# The field at a conducting wedge, and current crowding at a hairpin turn

## Premises

**Student:** I am supposed to show that the electric field diverges at a sharp conducting edge while the stored energy stays finite. The energy density goes as the square of the field, so I doubt that both can hold. What are we assuming?

**Lecturer:** Four things. We use SI units and plane polar coordinates $(r,\theta)$ centred on the edge.

1. The conductor is a straight wedge, and nothing depends on the coordinate along its edge. Near the edge the field region is the sector $0<r<R$, $0<\theta<\beta$, with $0<\beta\le 2\pi$. The conductor fills the remaining angle $2\pi-\beta$.
2. The sector holds no charge and has a uniform permittivity $\varepsilon$. The field is static, $\mathbf E=-\nabla\phi$, with magnitude $E$.
3. Both faces are at the same potential, which we take as zero: $\phi(r,0)=\phi(r,\beta)=0$.
4. The potential is bounded, $|\phi|\le M$, and has continuous second derivatives up to the faces and the arc $r=R$. At the apex $r=0$ we ask for no smoothness.

By premise 2, Gauss's law becomes Laplace's equation,

$$\frac1r\frac{\partial}{\partial r}\left(r\frac{\partial\phi}{\partial r}\right)+\frac1{r^2}\frac{\partial^2\phi}{\partial\theta^2}=0. \tag{1}$$

**Student:** You have left out the other electrodes, and without them there is no field.

**Lecturer:** They lie outside the sector and act on it through the values $\phi(R,\theta)$ on the arc. We leave those values unspecified, so that we can see which features of the field depend on them.

## The general solution

**Student:** If you now guess a product of a radial and an angular function, how do I know that the guess misses nothing?

**Lecturer:** We can do without a guess. Put $\nu=\pi/\beta$. By Fourier's theorem the functions $\sin n\nu\theta$, with $n=1,2,\dots$, are a complete orthogonal set on $0<\theta<\beta$. At each radius, therefore,

$$\phi=\sum_{n=1}^\infty f_n(r)\sin n\nu\theta,\qquad f_n(r)=\frac2\beta\int_0^\beta\phi\,\sin n\nu\theta\,d\theta. \tag{2}$$

Multiply (1) by $(2/\beta)\,r^2\sin n\nu\theta$ and integrate over $\theta$. In the radial term, premise 4 lets us take the derivatives outside the integral. In the angular term we integrate by parts twice:

$$\int_0^\beta\frac{\partial^2\phi}{\partial\theta^2}\sin n\nu\theta\,d\theta=\left[\frac{\partial\phi}{\partial\theta}\sin n\nu\theta-n\nu\,\phi\cos n\nu\theta\right]_0^\beta-n^2\nu^2\int_0^\beta\phi\sin n\nu\theta\,d\theta.$$

The bracket vanishes, because the sine is zero at both ends and so is $\phi$, by premise 3. What remains is an ordinary differential equation for each coefficient,

$$r\frac{d}{dr}\left(r\frac{df_n}{dr}\right)=n^2\nu^2f_n. \tag{3}$$

In the variable $\tau=\ln(r/R)$ it reads $d^2f_n/d\tau^2=n^2\nu^2f_n$, with the independent solutions $e^{\pm n\nu\tau}$. Its general solution is thus

$$f_n=A_nq^n+B_nq^{-n},\qquad q=(r/R)^\nu. \tag{4}$$

**Student:** And you will discard the $B_n$ because they blow up, although you mean to keep a field that blows up. That looks inconsistent.

**Lecturer:** Premise 4 bounds the potential and puts no bound on its gradient at the apex. The mean of $|\sin n\nu\theta|$ over the sector is $2/\pi$, so (2) gives $|f_n(r)|\le 4M/\pi$ at every radius. As $r\to0$, the factor $q^{-n}$ grows without limit, and the bound forces $B_n=0$. Setting $r=R$ then fixes $A_n=f_n(R)$:

$$\phi=\sum_{n=1}^\infty A_nq^n\sin n\nu\theta,\qquad A_n=\frac2\beta\int_0^\beta\phi(R,\theta)\sin n\nu\theta\,d\theta,\qquad |A_n|\le\frac{4M}{\pi}. \tag{5}$$

The distant electrodes determine the amplitudes $A_n$. The exponents $n\nu$ are determined by the opening angle.

## The field near the edge

**Student:** A convergent Fourier series need not survive differentiation. Why should this one?

**Lecturer:** Differentiation brings down a factor $n$, and the $A_n$ are bounded. The differentiated series is therefore dominated by a multiple of $\sum nq^n$, and it converges uniformly on every closed interval of radii inside $0<r<R$. That permits differentiation term by term:

$$\mathbf E=-\frac{\nu}{r}\sum_{n=1}^\infty nA_nq^n\left(\hat{\mathbf r}\,\sin n\nu\theta+\hat{\boldsymbol\theta}\,\cos n\nu\theta\right). \tag{6}$$

The expression in parentheses is a unit vector. If $A_1\ne0$, the first terms of (5) and (6) give, as $r\to0$,

$$\boxed{\;\phi\simeq A_1\left(\frac rR\right)^{\pi/\beta}\sin\frac{\pi\theta}{\beta},\qquad E\simeq\frac{\pi|A_1|}{\beta R}\left(\frac rR\right)^{\pi/\beta-1}\;} \tag{7}$$

Here $\simeq$ means that the ratio of the two sides tends to one. To this order the magnitude of the field is independent of $\theta$.

**Student:** You have dropped infinitely many terms. Each is of higher order, but their sum might still compete.

**Lecturer:** Then we bound the sum. In (6), the length of the $n$th term divided by that of the first is $n|A_n|q^{n-1}/|A_1|$. The same quantity bounds the ratio of the terms in (5), because $|\sin n\nu\theta|\le n|\sin\nu\theta|$. Differentiating the geometric series gives $\sum_{n\ge1}nq^{n-1}=1/(1-q)^2$. Remove the term $n=1$, and the relative error of either formula in (7) is at most

$$\frac{4M}{\pi|A_1|}\sum_{n=2}^\infty nq^{n-1}=\frac{4M}{\pi|A_1|}\,\frac{q(2-q)}{(1-q)^2}. \tag{8}$$

This tends to zero with $r$.

**Student:** Provided that $A_1$ is not zero. I could arrange the electrodes to make it vanish.

**Lecturer:** You could, for instance by making $\phi(R,\theta)$ antisymmetric about the bisector $\theta=\beta/2$. The series (6) would then start at $n=2$ or later, and the field would be at most of order $r^{2\nu-1}$. Since $\nu\ge1/2$, it would stay bounded. So $A_1\neq0$ is a condition of the result. It is met whenever the potential on the arc keeps one sign and is not identically zero, because $\sin\nu\theta$ is positive throughout the integral for $A_1$.

**Student:** Let me try a right angle. With $\beta=\pi/2$ I get $E\propto r$, which does not diverge at all.

**Lecturer:** That is the inside of a corner, since $\beta$ is the angle of the field region. At a projecting right-angle edge the conductor fills $\pi/2$, which leaves $\beta=3\pi/2$. Equation (7) gives these cases:

| Shape | $\beta$ | Potential | Field |
|---|---|---|---|
| Right-angle inside corner | $\pi/2$ | $r^2$ | $r$ |
| Flat surface | $\pi$ | $r$ | constant |
| Right-angle edge | $3\pi/2$ | $r^{2/3}$ | $r^{-1/3}$ |
| Knife edge | $2\pi$ | $r^{1/2}$ | $r^{-1/2}$ |

The field diverges for $\beta>\pi$. As $\beta$ cannot exceed $2\pi$, the knife edge has the strongest divergence that our premises allow.

## The stored energy

**Student:** That brings back my first doubt. At the knife edge the energy density goes as $1/r$.

**Lecturer:** We calculate the energy $U$, per unit length of edge, between two radii $r_1<r_2<R$, and then let $r_1\to0$. The sine coefficients of $\partial\phi/\partial r$ are the derivatives $f_n'$. One integration by parts, with premise 3, shows that $\partial\phi/\partial\theta$ has the cosine coefficients $n\nu f_n$ and no constant term. Parseval's theorem then gives

$$U=\frac\varepsilon2\int_{r_1}^{r_2}\!\!\int_0^\beta E^2\,r\,d\theta\,dr=\frac{\varepsilon\beta}{4}\sum_{n=1}^\infty\int_{r_1}^{r_2}\left(f_n'^2+\frac{n^2\nu^2}{r^2}f_n^2\right)r\,dr.$$

Keep the $B_n$ for a moment. From (4), $rf_n'=n\nu(A_nq^n-B_nq^{-n})$. The cross terms of the two squares cancel, and the expression in parentheses becomes $2n^2\nu^2(A_n^2q^{2n}+B_n^2q^{-2n})/r^2$. With $dr/r=dq/(\nu q)$ and $\beta\nu=\pi$, the integral is

$$U=\frac{\pi\varepsilon}{4}\sum_{n=1}^\infty n\left[A_n^2\left(q_2^{2n}-q_1^{2n}\right)+B_n^2\left(q_1^{-2n}-q_2^{-2n}\right)\right], \tag{9}$$

where $q_1$ and $q_2$ are the values of $q$ at the two radii. For our bounded potential $B_n=0$, and the limit $r_1\to0$ exists:

$$U=\frac{\pi\varepsilon}{4}\sum_{n=1}^\infty nA_n^2q_2^{2n}\le\frac{4\varepsilon M^2}{\pi}\,\frac{q_2^2}{(1-q_2^2)^2}. \tag{10}$$

The inequality uses the bound on $A_n$ in (5). The energy is finite, and for $A_1\ne0$ it vanishes as $r_2^{2\pi/\beta}$ when the region shrinks: as $r_2^{4/3}$ at a right-angle edge and as $r_2$ at a knife edge. Your density $1/r$ is compensated by the factor $r$ in the element of area.

**Student:** Suppose I refuse to assume a bounded potential and ask for finite energy instead. Do I get more solutions?

**Lecturer:** No. We derived (9) without the bound $M$, and every term in it is non-negative. A single nonzero $B_n$ makes it diverge as $r_1\to0$. Finite energy therefore also forces $B_n=0$ and leads to the same series.

## From potential to supercurrent

**Student:** I want to apply this to a superconducting strip that turns through 180 degrees. But a steady supercurrent needs no electric field, so what plays the part of $\phi$?

**Lecturer:** The stream function of the current. Take a flat, simply connected film of thickness $d$ in the $xy$ plane. It carries a steady current density $\mathbf j$, uniform through the thickness, so the sheet current is $\mathbf K=\mathbf j\,d$. We assume that there are no vortices and no applied magnetic field, and that the London equation $\nabla\times\mathbf j=-\mathbf B/(\mu_0\lambda^2)$ holds with a uniform penetration depth $\lambda$. If $w$ is the scale of the width and $K_0$ that of the sheet current, its component normal to the film is

$$\frac{w}{K_0}\left(\frac{\partial K_y}{\partial x}-\frac{\partial K_x}{\partial y}\right)=-\frac{wd}{\lambda^2}\,\frac{B_\perp}{\mu_0K_0}.$$

Here $B_\perp$ is the current's own field. By the Biot–Savart law, the last fraction does not contain $\lambda$ for a given pattern of current. Our final premise is the limit $wd/\lambda^2\to0$, in which $\mathbf K$ has no curl.

Charge conservation gives $\nabla\cdot\mathbf K=0$, so we can write $K_x=\partial\psi/\partial y$ and $K_y=-\partial\psi/\partial x$. The curl is then $-\nabla^2\psi$, and

$$\nabla^2\psi=0,\qquad K\equiv|\mathbf K|=|\nabla\psi|. \tag{11}$$

**Student:** The boundary condition looks wrong, though. An electric field meets a conductor at right angles, whereas the current runs along the edge of the film.

**Lecturer:** The vector $\mathbf K$ is $\nabla\psi$ turned through a right angle. The current crossing any curve is the difference of $\psi$ between its ends. No current crosses an edge, so $\psi$ is constant along it, and we may choose $\psi=0$ on the two sides of a corner. That is premise 3. For bounded $\psi$ the whole derivation carries over, with the film as the field region, and (7) gives $K\propto r^{\pi/\beta-1}$. At the inner corner of a right-angle bend the film spans $\beta=3\pi/2$. At the tip of a slit, around which the current turns through 180 degrees, it spans $\beta=2\pi$.

## The amplitude at a hairpin

**Student:** An exponent does not give me a current density. I need $A_1$, and I need to know that it is not zero.

**Lecturer:** For that we solve the whole turn. Let the film be the infinite strip $|y|<w$, slit along the half-line $y=0$, $x\le0$. A current $I$ arrives along the upper arm and returns along the lower one. Thus $\psi=0$ on the slit and $\psi=I$ on both outer edges. We set $K_0=I/w$.

Write $z=x+iy$. The function $e^{\pi z/w}$ maps the strip one-to-one onto the plane cut along the negative real axis. It sends the outer edges to the two sides of that cut, and the slit to the segment between 0 and 1. Subtract 1 and take the principal square root:

$$s=\sqrt{e^{\pi z/w}-1}.$$

The film becomes the half-plane $\operatorname{Re}s>0$. On its boundary $s=it$, the slit occupies $|t|<1$ and the outer edges occupy $|t|>1$. I claim that

$$\psi=\operatorname{Re}\Omega,\qquad\Omega=\frac{2I}{\pi}\arctan s. \tag{12}$$

**Student:** It is harmonic, being the real part of an analytic function. Why does it have the right boundary values?

**Lecturer:** Use

$$\operatorname{Re}\arctan s=\frac12\arg\frac{1+is}{1-is}.$$

For $\operatorname{Re}s>0$ the fraction has a positive imaginary part, so its argument lies between $0$ and $\pi$, and $0<\psi<I$. At $s=it$ the fraction equals $(1-t)/(1+t)$. This is positive on the slit, where $\psi=0$, and negative on the outer edges, where $\psi=I$. A bounded harmonic function in a half-plane is uniquely determined by piecewise continuous boundary values, so (12) is the solution.

Differentiating $s^2=e^{\pi z/w}-1$ gives $ds/dz=\pi(1+s^2)/(2ws)$, and hence $d\Omega/dz=K_0/s$. By the Cauchy–Riemann equations $|\nabla\psi|=|d\Omega/dz|$, so

$$K=\frac{K_0}{|s|}=\frac{K_0}{\left|e^{\pi z/w}-1\right|^{1/2}}. \tag{13}$$

This tends to $K_0$ far down the arms, $x\to-\infty$, and to zero far beyond the turn, $x\to+\infty$.

Near the tip, $s\simeq(\pi z/w)^{1/2}$. Measure $\theta$ from the lower side of the slit, so that $z=re^{i(\theta-\pi)}$ and $\operatorname{Re}z^{1/2}=r^{1/2}\sin(\theta/2)$. Since $\arctan s\simeq s$,

$$\psi\simeq2I\sqrt{\frac{r}{\pi w}}\,\sin\frac\theta2,\qquad K\simeq K_0\sqrt{\frac{w}{\pi r}}. \tag{14}$$

This is (7) for a knife edge, with $A_1=2I\sqrt{R/(\pi w)}$ for any $R<w$.

## Rounding the tip

**Student:** Then the smallest current produces an infinite current density. What if the arms are separated by a gap of finite width with a rounded end?

**Lecturer:** The same solution covers a family of such shapes. No current crosses a line of constant $\psi$. We may therefore remove the film between the slit and one such line, and $\psi$ still solves the problem in what is left.

To find these lines, write $\arctan s=u+iv$, so that $\psi=2Iu/\pi$ with $0<u<\pi/2$. Then $e^{\pi z/w}=1+s^2=1/\cos^2(u+iv)$, or $z=-(2w/\pi)\ln\cos(u+iv)$. Since $\cos(u+iv)=\cos u\cosh v-i\sin u\sinh v$, the real and imaginary parts are

$$x=-\frac w\pi\ln\left(\cos^2u+\sinh^2v\right),\qquad y=\frac{2w}{\pi}\arctan(\tan u\tanh v). \tag{15}$$

Choose $u=u_0$ as the new inner edge. As $v\to\pm\infty$ it approaches $y=\pm2wu_0/\pi$. The gap between the arms is therefore $g=4wu_0/\pi$, and each arm has the width $b=w-g/2$. In terms of these,

$$w=b+\frac g2,\qquad u_0=\frac{\pi g}{4b+2g}. \tag{16}$$

The remaining film carries the current $I(1-2u_0/\pi)=K_0b$, so $K_0$ is still the sheet current far down the arms.

The end of the gap, which we call the nose, lies at $v=0$, where $y=0$ and $x=x_0=-(2w/\pi)\ln\cos u_0$. For small $v$, (15) gives $x-x_0\simeq-wv^2/(\pi\cos^2u_0)$ and $y\simeq(2w/\pi)\,v\tan u_0$. Eliminating $v$ leaves the parabola $x-x_0\simeq-y^2/(2\rho)$, whose radius of curvature at the vertex is

$$\rho=\frac{2w}{\pi}\sin^2u_0. \tag{17}$$

**Student:** You still have to show that the current density peaks at the nose.

**Lecturer:** Put $s=\tan(u+iv)$ into (13), and use $|\sin(u+iv)|^2=\sin^2u+\sinh^2v$ together with $|\cos(u+iv)|^2=\cos^2u+\sinh^2v$:

$$\frac{K^2}{K_0^2}=1+\frac{\cos2u}{\sin^2u+\sinh^2v}. \tag{18}$$

Take $g\le2b$, which by (16) means $u_0\le\pi/4$. Where $\cos2u\le0$, we have $K\le K_0$. Elsewhere in the film, $u\ge u_0$, the numerator is greatest and the denominator least at $u=u_0$, $v=0$, which is the nose. The crowding factor is therefore

$$C\equiv\frac{K_{\max}}{K_0}=\cot u_0=\sqrt{\frac{2w}{\pi\rho}-1}, \tag{19}$$

where the last form follows from (17).

As $\rho\to0$ at fixed $w$, we have $x_0\simeq wu_0^2/\pi\simeq\rho/2$ and $C\simeq\sqrt{2w/(\pi\rho)}$. This is the knife-edge law (14) evaluated at $r=\rho/2$: the exponent $-1/2$ now tells how the peak grows as the nose is sharpened. At the other end of the range, $g=2b$, we have $\cos2u_0=0$. Equation (18) then gives $K=K_0$ along the whole inner edge, and there is no crowding.

## A hairpin in a model NbN strip

**Student:** Then how much current does a turn in an NbN strip give up, compared with a straight length?

**Lecturer:** We represent the strip by a model film that obeys our premises, with its inner edge shaped according to (15). Let the arms have the width $b$ = 100 nm, the gap be $g$ = 50 nm and the thickness be $d$ = 5 nm. We assume a penetration depth $\lambda$ = 400 nm and a limiting current density $j_c$ = 5 × 10¹⁰ A/m², up to which the London equation is taken to hold. Both are assumed parameters, so the currents we find belong to the model and are not properties of NbN.

Equation (16) gives $w$ = 125 nm and $u_0$ = 0.314. The parameter $wd/\lambda^2$, which our limit sets to zero, is 0.0039. The nose lies at $x_0$ = 3.99 nm, and by (17) its radius of curvature is $\rho$ = 7.60 nm. Equation (19) gives the crowding factor $C$ = 3.08.

**Student:** And if I had used the leading wedge term by itself?

**Lecturer:** Equation (14) at $r=x_0$ gives $K/K_0$ = 3.16, which is higher than $C$ by 2.6 percent.

A straight arm reaches $j_c$ at the current $j_cbd$ = 25 µA. In the turn, the nose reaches $j_c$ at $j_cbd/C$ = 8.12 µA, which is 32.5 percent of the straight-arm value. Widening the gap to $2b$ = 200 nm, with the inner edge following the line $u_0=\pi/4$, makes $C=1$ and lets the model turn carry the full 25 µA.

Compare the full crowding factor (19) with the leading wedge term (14) at $r=x_0$, both plotted against the gap $g$ for arms of fixed width $b$ = 100 nm. For narrow gaps the two curves merge and rise together as the nose sharpens. As the gap widens, the wedge term overestimates the peak more and more: at $g=2b$ it still gives 1.20, where the full solution has fallen to $C=1$.

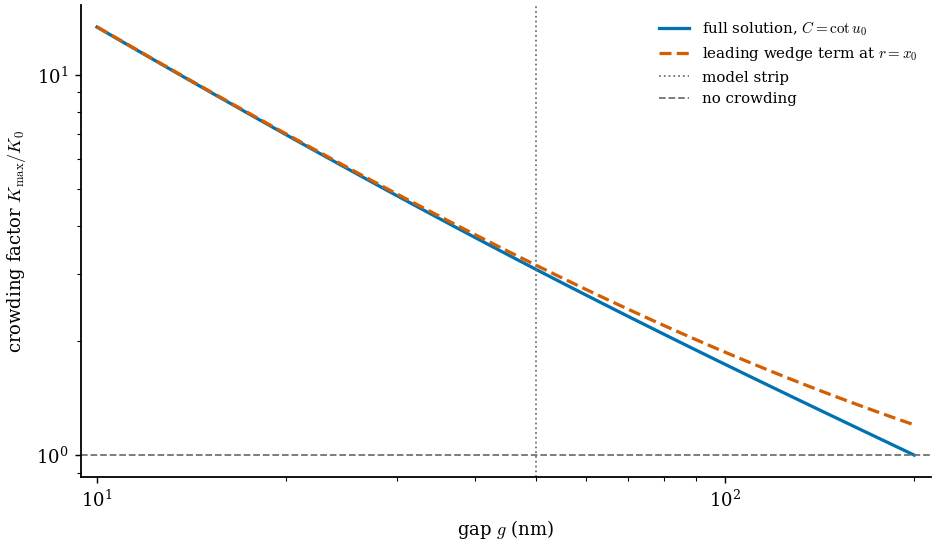

